\section*{Toyozawa ansatz: momentum-projected Davydov state}

\subsection*{1. Premises}
One electron on a ring of $N\ge 4$ sites, indices modulo $N$, hopping $t>0$, one harmonic mode of frequency $\omega_0$ per site:
\begin{equation}
H=-t\sum_n\left(a_{n+1}^\dagger a_n+a_n^\dagger a_{n+1}\right)+\hbar\omega_0\sum_n b_n^\dagger b_n-g\hbar\omega_0\sum_n a_n^\dagger a_n\left(b_n+b_n^\dagger\right).
\label{H}
\end{equation}
Conventions:
\begin{itemize}
\item The zero-point energy $N\hbar\omega_0/2$ is left out.
\item $E_p=g^2\hbar\omega_0$, and $\lambda=E_p/(2t)$.
\item $z=2$ is the number of neighbours.
\item $E_0$ is the ground energy of $H$ with one electron.
\end{itemize}

\subsection*{2. The D2 product state}
Take
\begin{equation}
|D\rangle=\sum_n\psi_n a_n^\dagger|0\rangle\otimes|\beta\rangle,\qquad b_m|\beta\rangle=\beta_m|\beta\rangle,\qquad \sum_n|\psi_n|^2=1,
\end{equation}
with $|\beta\rangle$ a normalised product of coherent states. The eigenvalue relation gives $\langle b_m^\dagger b_m\rangle=|\beta_m|^2$ and $\langle b_m+b_m^\dagger\rangle=2\,\mathrm{Re}\,\beta_m$. Completing the square at each site,
\begin{equation}
\langle D|H|D\rangle=-2t\,\mathrm{Re}\sum_n\psi_{n+1}^*\psi_n-E_p\sum_n|\psi_n|^4+\hbar\omega_0\sum_m\left|\beta_m-g|\psi_m|^2\right|^2 .
\label{D2}
\end{equation}
The last term is non-negative and vanishes at $\beta_m=g|\psi_m|^2$. Hence
\begin{equation}
E_{D2}=\min_\psi\Big[-2t\,\mathrm{Re}\sum_n\psi_{n+1}^*\psi_n-E_p\sum_n|\psi_n|^4\Big].
\label{ad}
\end{equation}
At fixed $t$ and $E_p$ this does not contain $\omega_0$. It is the adiabatic problem: an electron in a lattice of classical displacements $\beta_m$ at rest has the same energy. Variation with a multiplier $\mu$ for the norm gives the discrete nonlinear Schr\"odinger equation
\begin{equation}
-t(\psi_{n+1}+\psi_{n-1})-2E_p|\psi_n|^2\psi_n=\mu\psi_n .
\end{equation}
Since $|D\rangle$ is a normalised trial state, the Ritz principle gives $E_0\le E_{D2}$.

\subsection*{3. Projection on total momentum}
Let the unitary $T$ shift electron and phonons together: $Ta_n^\dagger T^{-1}=a_{n+1}^\dagger$, $Tb_n^\dagger T^{-1}=b_{n+1}^\dagger$. Then $T^N=1$ and $[T,H]=0$. For $K=2\pi j/N$ define
\begin{equation}
P_K=\frac1N\sum_{l=0}^{N-1}e^{iKl}T^l .
\end{equation}
Relabelling $l$ gives $TP_K=e^{-iK}P_K$. It follows that $P_K^2=P_K=P_K^\dagger$, and summing the phases gives $\sum_KP_K=1$. The Toyozawa state is $P_K|D\rangle$. Because $P_K$ commutes with $H$,
\begin{equation}
W_K=\langle D|P_K|D\rangle\ge0,\qquad E_K=\frac{\langle D|HP_K|D\rangle}{W_K}\quad(W_K>0).
\end{equation}
Completeness of the projectors yields
\begin{equation}
\sum_KW_K=1,\qquad \sum_KW_KE_K=\langle D|H|D\rangle .
\label{avg}
\end{equation}
(If $W_K=0$, then $P_K|D\rangle=0$ and the term is absent.) A weighted mean is not below its smallest member, so
\begin{equation}
E_0\le\min_KE_K\le\langle D|H|D\rangle .
\label{main}
\end{equation}
For the minimiser of \eqref{ad} the right side is $E_{D2}$. Let $E_T$ be the infimum of $E_K$ over $K,\psi,\beta$. Then $E_0\le E_T\le E_{D2}$.

\subsection*{4. Explicit energy}
Let $\psi,\beta$ be real. $T^l|D\rangle$ has amplitudes $\psi_{n-l}$ and displacements $\beta_{m-l}$. Define
\begin{equation}
A_l=\sum_n\psi_n\psi_{n-l},\quad B_l=\sum_m\beta_m\beta_{m-l},\quad C_l=\sum_n\psi_n\psi_{n-l}(\beta_n+\beta_{n-l}).
\end{equation}
For one mode $\langle\alpha|\beta\rangle=e^{-(\alpha-\beta)^2/2}$ at real arguments, so the phonon overlap is
\begin{equation}
S_l=\exp\Big[-\tfrac12\sum_m(\beta_m-\beta_{m-l})^2\Big]=e^{B_l-B_0}.
\end{equation}
Let $b$ act to the right and $b^\dagger$ to the left:
\begin{equation}
h_l=\langle D|HT^l|D\rangle=S_l\left[-t(A_{l+1}+A_{l-1})+\hbar\omega_0B_lA_l-g\hbar\omega_0C_l\right],
\label{h}
\end{equation}
\begin{equation}
W_K=\frac1N\sum_le^{iKl}S_lA_l,\qquad E_K=\frac{\sum_le^{iKl}h_l}{\sum_le^{iKl}S_lA_l}.
\label{EK}
\end{equation}

\subsection*{5. Merrifield state}
Set $\psi_n=\delta_{n0}$. Then
\begin{equation}
P_K|D\rangle=\frac1N\sum_le^{iKl}a_l^\dagger|0\rangle\otimes T^l|\beta\rangle ,
\end{equation}
which is the Merrifield form: a Bloch sum of one site plus its displacement cloud. Here $A_l=\delta_{l0}$ and $C_l=2\beta_0\delta_{l0}$, so \eqref{EK} becomes
\begin{equation}
E_K=\hbar\omega_0\sum_m\beta_m^2-2g\hbar\omega_0\beta_0-2tS_1\cos K .
\end{equation}
For $\beta_m=g\delta_{m0}$ one has $S_1=e^{-g^2}$ and
\begin{equation}
E_K=-E_p-2te^{-g^2}\cos K .
\label{merr}
\end{equation}

\subsection*{6. Strong coupling}
Put $\tau=t/E_p<1/3$. In \eqref{ad} replace $\psi_n$ by $|\psi_n|$. The energy does not rise, so take $\psi_n\ge0$.

\textbf{Upper bound.} Choose $\psi_{\pm1}=\tau/2$, $\psi_0=\sqrt{1-\tau^2/2}$, all others zero:
\begin{equation}
\frac{E_{D2}}{E_p}\le-1+\tau^2-\tfrac38\tau^4-2\tau^2\sqrt{1-\tau^2/2}\le-1-\tau^2+\tfrac58\tau^4,
\label{up}
\end{equation}
using $\sqrt{1-x}\ge1-x$ for $0\le x\le1$.

\textbf{Lower bound.} Let site 0 carry the largest amplitude of the minimiser and put $s^2=1-\psi_0^2$.
\begin{enumerate}
\item $\sum\psi_n^4\le\psi_0^2$ and $2\sum\psi_n\psi_{n+1}\le2$ give $E_{D2}/E_p\ge-\psi_0^2-2\tau$. The one-site state gives $E_{D2}/E_p\le-1$. Hence $s^2\le2\tau$.
\item $\sum\psi_n^4\le(1-s^2)^2+s^4=1-2s^2+2s^4$.
\item The two bonds at site 0 contribute at most $2(\psi_1+\psi_{-1})\le2\sqrt2\,s$ to $2\sum\psi_n\psi_{n+1}$. The other bonds contribute at most $2s^2$.
\end{enumerate}
Together, with $s^2\le2\tau$ used in the quartic term,
\begin{equation}
\frac{E_{D2}}{E_p}\ge-1+2(1-3\tau)s^2-2\sqrt2\,\tau s\ge-1-\frac{\tau^2}{1-3\tau},
\label{low}
\end{equation}
the last step by completing the square in $s$. Both bounds agree to order $\tau^2$:
\begin{equation}
E_{D2}=-E_p-\frac{t^2}{E_p}+O(E_p\tau^3)=-E_p-\frac{zt^2}{2E_p}+O(E_p\tau^3).
\label{sc}
\end{equation}
This is second-order perturbation theory in $t$ with the lattice frozen at $\beta_m=g\delta_{m0}$. The elastic energy is $E_p$, the occupied level lies at $-2E_p$, and each of the $z$ neighbours lies $2E_p$ higher.

\textbf{Projected state.} A lower bound on $E_0$ is needed. Coherent states resolve the identity, $\int\frac{d^2\beta}{\pi}|\beta\rangle\langle\beta|=1$ per mode. Placing $b$ to its left and $b^\dagger$ to its right gives
\begin{equation}
b^\dagger b=bb^\dagger-1=\int\frac{d^2\beta}{\pi}\left(|\beta|^2-1\right)|\beta\rangle\langle\beta| .
\end{equation}
Likewise $b+b^\dagger$ has the weight $\beta+\beta^*$. Let $h(\beta)$ be the electron operator obtained from \eqref{H} by $b_m\to\beta_m$, $b_m^\dagger\to\beta_m^*$. Then
\begin{equation}
H=\int\prod_m\frac{d^2\beta_m}{\pi}\,|\beta\rangle\langle\beta|\otimes\left[h(\beta)-N\hbar\omega_0\right].
\end{equation}
By \eqref{D2}, every expectation value of $h(\beta)$ in a normalised electron state is at least $E_{D2}$. Therefore
\begin{equation}
E_{D2}-N\hbar\omega_0\le E_0\le E_T\le E_{D2}.
\end{equation}
With \eqref{sc}, $E_T$ recovers $-E_p-zt^2/(2E_p)$ through second order when $\tau\to0$ and $N\hbar\omega_0E_p/t^2\to0$.

\subsection*{7. Illustration: $\lambda=3$}
Model: an electron on a ring of $N=6$ cation sites, standing for a row in a memory oxide. Assumed parameters: $t=50$ meV, $\hbar\omega_0=60$ meV. Then $E_p=2\lambda t=300$ meV and $g^2=5.00$.

Trial state: $\psi_n\propto r^{d_n}$, with $d_n$ the ring distance from site 0, $r=t/(2E_p)=0.0833$, and $\beta_m=g\psi_m^2$. Equations \eqref{h} and \eqref{EK} give

\begin{center}
\begin{tabular}{ccc}
$K$ & $W_K$ & $E_K$ (meV)\\ \hline
$0$ & $0.1672$ & $-309.26$\\
$\pm\pi/3$ & $0.1669$ & $-308.70$\\
$\pm2\pi/3$ & $0.1664$ & $-307.92$\\
$\pi$ & $0.1663$ & $-307.65$
\end{tabular}
\end{center}

Comparison:
\begin{itemize}
\item Merrifield state with on-site displacement, \eqref{merr} at $K=0$: $-300.67$ meV.
\item Second-order strong coupling, $-E_p-zt^2/(2E_p)$: $-308.33$ meV.
\item Product trial state before projection: $-308.36$ meV.
\item Same state projected on $K=0$: $-309.26$ meV.
\end{itemize}
By \eqref{low} and the trial state, $E_{D2}$ lies between $-316.67$ and $-308.36$ meV, hence below the second-order value. Projection lowers the trial energy by a further $0.90$ meV, and the model's ground energy satisfies $E_0\le -309.26$ meV.

The projected energy joins the flat line of the product state at small $\hbar\omega_0$ and falls below it as $\hbar\omega_0$ grows, while the Merrifield energy starts at $-E_p$ and crosses the product line, but stays above the projected energy throughout the range shown. The three energies are plotted against $\hbar\omega_0$ for the trial states of this section, with $N=6$, $t=50$ meV and $\lambda=3$ held fixed, so that $E_p$ is constant and $g^2=E_p/(\hbar\omega_0)$ varies.

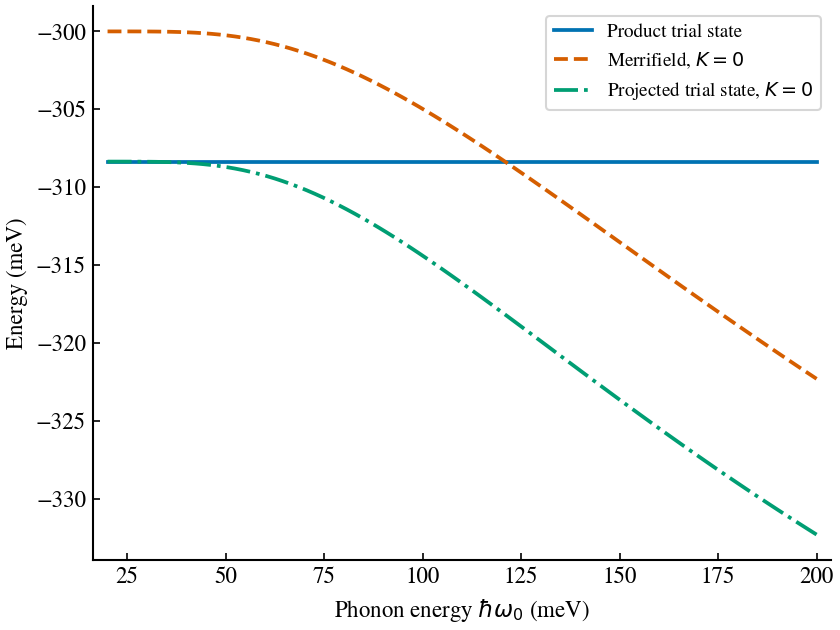

